# How hot may a self-limiting precursor exposure be?

**Lecturer:** Here are the terms. The exposure $t$ is a time, during which the surface is held at constant absolute temperature $T$ under the precursor. An adsorbed molecule can decompose irreversibly, independently of its neighbours, with the first-order rate constant

$$k=A\,e^{-E/RT},\qquad A>0,\quad E>0 .$$

Here $E$ is a molar activation energy and $R$ is the gas constant. Intact molecules do not desorb. The tolerated decomposed fraction is $q$, with $0<q<1$.

**Student:** And from that you want a highest temperature?

**Lecturer:** Yes, in six problems. The first five use symbols, and the last one puts in numbers.

## Problem 1: The decomposed fraction

*Every adsorption site holds one intact molecule at time zero, and decomposed molecules are not replaced. Find the decomposed fraction $f$ after the exposure $t$, and the condition on $kt$ that keeps $f$ below $q$.*

**Solution.**

**Student:** The rate constant is $k$ and the time is $t$, so the fraction is $kt$. Done.

**Lecturer:** What does $k$ multiply?

**Student:** The molecules that are still intact. Their fraction $u$ obeys $du/dt=-ku$ with $u(0)=1$, so $u=e^{-kt}$.

**Lecturer:** Then the decomposed fraction collects the losses up to $t$:

$$f=\int_0^t k\,e^{-ks}\,ds=1-e^{-kt}.$$

The integrand is below $k$ for $s>0$, so $f<kt$. Your first answer overestimates the fraction.

**Student:** Now the tolerance. The condition $1-e^{-kt}<q$ means $e^{-kt}>1-q$. Taking logarithms and changing the sign gives

$$kt<\Lambda,\qquad \Lambda=-\ln(1-q).$$

**Lecturer:** The number $\Lambda$ is positive because $1-q$ lies between 0 and 1. Each step can be reversed, so $f<q$ and $kt<\Lambda$ are equivalent. Since $f$ grows with time, meeting the condition at the end of the exposure also meets it at every earlier moment.

## Problem 2: From a rate to a temperature

*Turn $kt<\Lambda$ into a condition on $T$. State when an upper limit exists.*

**Solution.**

**Student:** I insert the rate constant and get $At\,e^{-E/RT}<\Lambda$. Dividing by $At$ and taking the logarithm gives

$$-\frac{E}{RT}<\ln\frac{\Lambda}{At},\qquad\text{so}\qquad \frac{E}{RT}>\ln\frac{At}{\Lambda}.$$

Then I divide by the logarithm and I am finished.

**Lecturer:** Which sign does the logarithm have?

**Student:** You did not tell me. If $At>\Lambda$, it is positive. Multiplying by $T$ and dividing by the logarithm then keeps the direction of the inequality:

$$T<T_{\max}=\frac{E}{R\,\ln\!\left[\dfrac{At}{-\ln(1-q)}\right]}\qquad (At>\Lambda).$$

**Lecturer:** And if $At\le\Lambda$?

**Student:** The formula would give a negative temperature, or a division by zero. Does the model break down?

**Lecturer:** No. The exponential $e^{-E/RT}$ is below 1 at every finite temperature, so $kt<At\le\Lambda$. The tolerance is then met at every finite temperature, and there is no upper limit to calculate.

**Student:** So the formula needs $At>\Lambda$ as a premise. Can I at least compare $At$ with $\Lambda$? One contains a time.

**Lecturer:** $A$ is an inverse time, so $At$ is a pure number, as $\Lambda$ is.

## Problem 3: What a longer exposure costs

*Let $At>\Lambda$. The exposure is multiplied by a factor $m>1$, with $A$, $E$ and $q$ fixed. Find the new limit $T'_{\max}$ and the slope of $T_{\max}$ against $\ln t$.*

**Solution.**

**Student:** A tenfold exposure gives more decomposition. I expect a heavy penalty in temperature.

**Lecturer:** Write the reciprocal of the limit and see where $t$ enters.

**Student:** It is

$$\frac{1}{T_{\max}}=\frac{R}{E}\ln\frac{At}{\Lambda}.$$

Replacing $t$ by $mt$ adds $\ln m$ to the logarithm:

$$\frac{1}{T'_{\max}}=\frac{1}{T_{\max}}+\frac{R}{E}\ln m .$$

So $T_{\max}$ is a straight line against $\ln t$.

**Lecturer:** Look at what stands on the left.

**Student:** The reciprocal. It is $1/T_{\max}$ that is linear in $\ln t$.

**Lecturer:** Multiply your equation by $T_{\max}T'_{\max}$ to find the drop:

$$T_{\max}-T'_{\max}=\frac{R\,T_{\max}T'_{\max}}{E}\,\ln m .$$

For repeated steps with the same $m$, both temperatures in the product fall, so each drop is smaller than the one before. Differentiating $T_{\max}$ gives the local slope:

$$\frac{dT_{\max}}{d\ln t}=-\frac{R\,T_{\max}^2}{E}.$$

**Student:** And the penalty in relative terms?

**Lecturer:** Divide the slope by $T_{\max}$:

$$\frac{d\ln T_{\max}}{d\ln t}=-\frac{RT_{\max}}{E}=-\frac{1}{\ln(At/\Lambda)}.$$

When the logarithm is large, a small relative increase of the exposure produces a much smaller relative decrease of the limit.

## Problem 4: Molecules that arrive late

*The sites now fill at a constant rate, from empty at time zero to full at time $t$. Find the decomposed fraction $g$ of the adsorbed molecules at time $t$. Decide whether $T<T_{\max}$ is still sufficient, and whether it is still necessary.*

**Solution.**

**Student:** This is my main objection. You filled every site at time zero. A molecule that lands near the end has hardly any time to decompose.

**Lecturer:** Then give each molecule its own age. One that lands at time $s$ has age $t-s$ at the end.

**Student:** Its probability of having decomposed is $1-e^{-k(t-s)}$. With a constant arrival rate I average over $s$:

$$g=\frac1t\int_0^t\left[1-e^{-k(t-s)}\right]ds=1-\frac{1-e^{-kt}}{kt}.$$

**Lecturer:** Every molecule with $s>0$ is younger than $t$, so $g<f$. If $T<T_{\max}$, then $f<q$, and therefore $g<q$. The condition is still sufficient.

**Student:** But not necessary?

**Lecturer:** Test it at $T=T_{\max}$. There $kt=\Lambda$ and $1-e^{-\Lambda}=q$, so

$$g=1-\frac{q}{\Lambda}<q .$$

The tolerance is not yet used up, so a somewhat higher temperature is admissible. To find the new limit, let $y_q$ be the value of $kt$ at which $g=q$:

$$1-\frac{1-e^{-y_q}}{y_q}=q .$$

**Student:** Is there one such value?

**Lecturer:** Yes. Every term in the average grows with $k$, so $g$ increases steadily with $kt$, from 0 towards 1. It passes $q$ once, at some $y_q>\Lambda$. The algebra of Problem 2 with $y_q$ in place of $\Lambda$ gives

$$T_{\mathrm{u}}=\frac{E}{R\ln(At/y_q)}\qquad(At>y_q),$$

which lies above $T_{\max}$.

## Problem 5: Sites that are used again

*All sites are again full at time zero. Now each decomposition leaves a site that binds a new intact molecule at once. Find the mean uptake per site after the exposure $t$, and the temperature below which the uptake beyond the first molecule stays under $q$ per site.*

**Solution.**

**Student:** I would use $1-e^{-kt}$ again. The molecules have not changed.

**Lecturer:** That is the probability that a site has seen at least one decomposition. Here a site can see several.

**Student:** Because an intact molecule is there at every moment. Then the expected number of decompositions in a short time $ds$ is $k\,ds$, without the decaying factor. Over the exposure it adds up to $kt$.

**Lecturer:** Each decomposition admits one further molecule, so the mean uptake per site is

$$N=1+kt .$$

**Student:** That does not level off.

**Lecturer:** It grows at the constant rate $k$, so in this model adsorption is no longer self-limiting. What remains is a bound on the excess. Requiring $kt<q$ gives, by the algebra of Problem 2,

$$T<T_{\mathrm{r}}=\frac{E}{R\ln(At/q)}\qquad(At>q).$$

**Student:** Is that stricter than $T_{\max}$?

**Lecturer:** Compare $q$ with $\Lambda$ through an integral:

$$\Lambda=\int_0^q\frac{dx}{1-x}>\int_0^q dx=q .$$

For $At>\Lambda$ both limits exist, and the smaller denominator inside the logarithm gives the lower temperature. Subtracting the reciprocals yields

$$\frac1{T_{\mathrm{r}}}-\frac1{T_{\max}}=\frac{R}{E}\ln\frac{\Lambda}{q}.$$

## Problem 6: Titanium tetraisopropoxide on TiO₂

*Model titanium tetraisopropoxide adsorbed on TiO₂ by a single first-order decomposition with an assumed prefactor $A$ of 10¹³ $\mathrm{s^{-1}}$ and an assumed activation energy $E$ of 150 kJ/mol. The tolerance is $q$ = 0.01.*

*(a) Find $T_{\max}$ for exposures of 1 s, 10 s and 100 s.*

*(b) Find the longest exposure allowed at 500 K.*

*(c) For 1 s, find the limit for uniform arrival and the shift caused by refilled sites.*

*(d) For 1 s, find the decomposed fraction 20 K above $T_{\max}$, and the change of $T_{\max}$ when $E$ is raised by 10 kJ/mol.*

**Solution.**

**Student:** Before we start: where is the TiO₂? I see no property of the oxide in the formula.

**Lecturer:** It enters through $A$ and $E$, which describe the precursor bound to that surface. Both are assumed here, so the temperatures we obtain belong to the model.

**Student:** Then part (a). The tolerance gives $\Lambda$ = 0.01005. For all three exposures $At$ exceeds $\Lambda$, so a limit exists. With all sites filled at time zero and no refilling, I get:

| Exposure (s) | $\ln(At/\Lambda)$ | $T_{\max}$ (K) |
|---:|---:|---:|
| 1 | 34.53 | 522.4 |
| 10 | 36.84 | 489.8 |
| 100 | 39.14 | 460.9 |

**Lecturer:** Each row has ten times the exposure of the row above. The logarithm rises by $\ln 10$ each time, and the second drop in temperature is smaller than the first, as Problem 3 requires.

**Student:** For part (b) I know the temperature and want the time. Setting $kt=\Lambda$ gives

$$t_{\max}=\frac{\Lambda}{A}\,e^{E/RT}.$$

At 500 K this is 4.70 s.

**Lecturer:** The exposure must stay below that value, because the tolerance was stated as a strict inequality.

**Student:** Part (c). Late arrival should help me.

**Lecturer:** It does. The equation for $y_q$ gives 0.02013, and the limit for 1 s becomes 533.1 K. Refilling acts the other way. With all sites full at time zero, it lowers the limit by 0.076 K from the tabulated value.

**Student:** Part (d). Is $T_{\max}$ a cliff? Does everything decompose just above it?

**Lecturer:** Put the higher temperature into $f=1-e^{-kt}$. At 20 K above the limit, the decomposed fraction is 0.0353. The tolerance is exceeded, but $f$ is a continuous function of temperature. The position of $T_{\max}$ depends on the $q$ that was chosen.

Putting a whole range of temperatures into $f=1-e^{-kt}$ gives one curve for each exposure, 1 s, 10 s and 100 s, here on a logarithmic scale with $A$ = 10¹³ $\mathrm{s^{-1}}$ and $E$ = 150 kJ/mol held fixed. Each curve crosses the tolerance $q$ = 0.01 at its own $T_{\max}$ without a jump, and a longer exposure moves the crossing to a lower temperature.

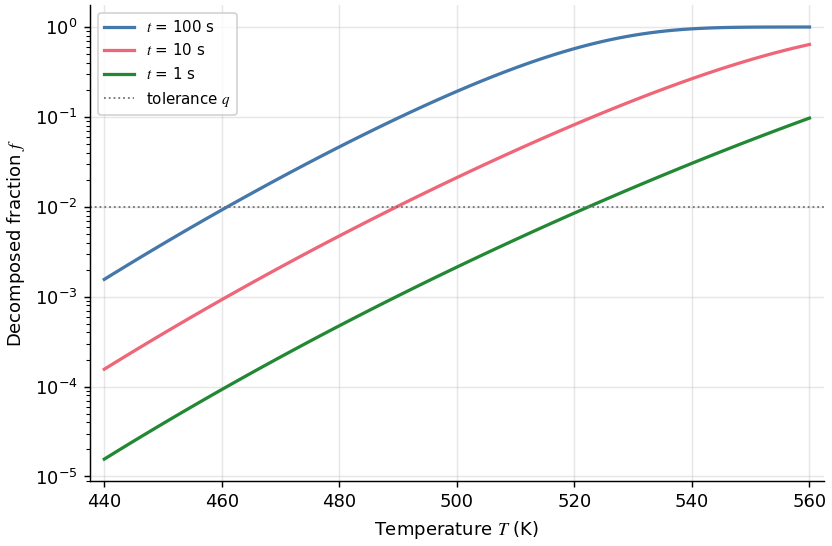

**Student:** And if your assumed activation energy is wrong?

**Lecturer:** With $A$, $t$ and $q$ fixed, $T_{\max}$ is proportional to $E$. Raising $E$ by 10 kJ/mol therefore raises the limit by

$$\Delta T_{\max}=\frac{\Delta E}{R\ln(At/\Lambda)},$$

which is 34.8 K for the exposure of 1 s.

**Student:** What about an error in $A$?

**Lecturer:** $A$ and $t$ enter as the product $At$. A tenfold larger prefactor at 1 s therefore gives the same limit as a tenfold longer exposure with the original prefactor, namely 489.8 K.

**Student:** So for sites filled at time zero and not refilled, the decomposed fraction stays below 0.01 during 1 s exactly when the model surface is colder than 522.4 K.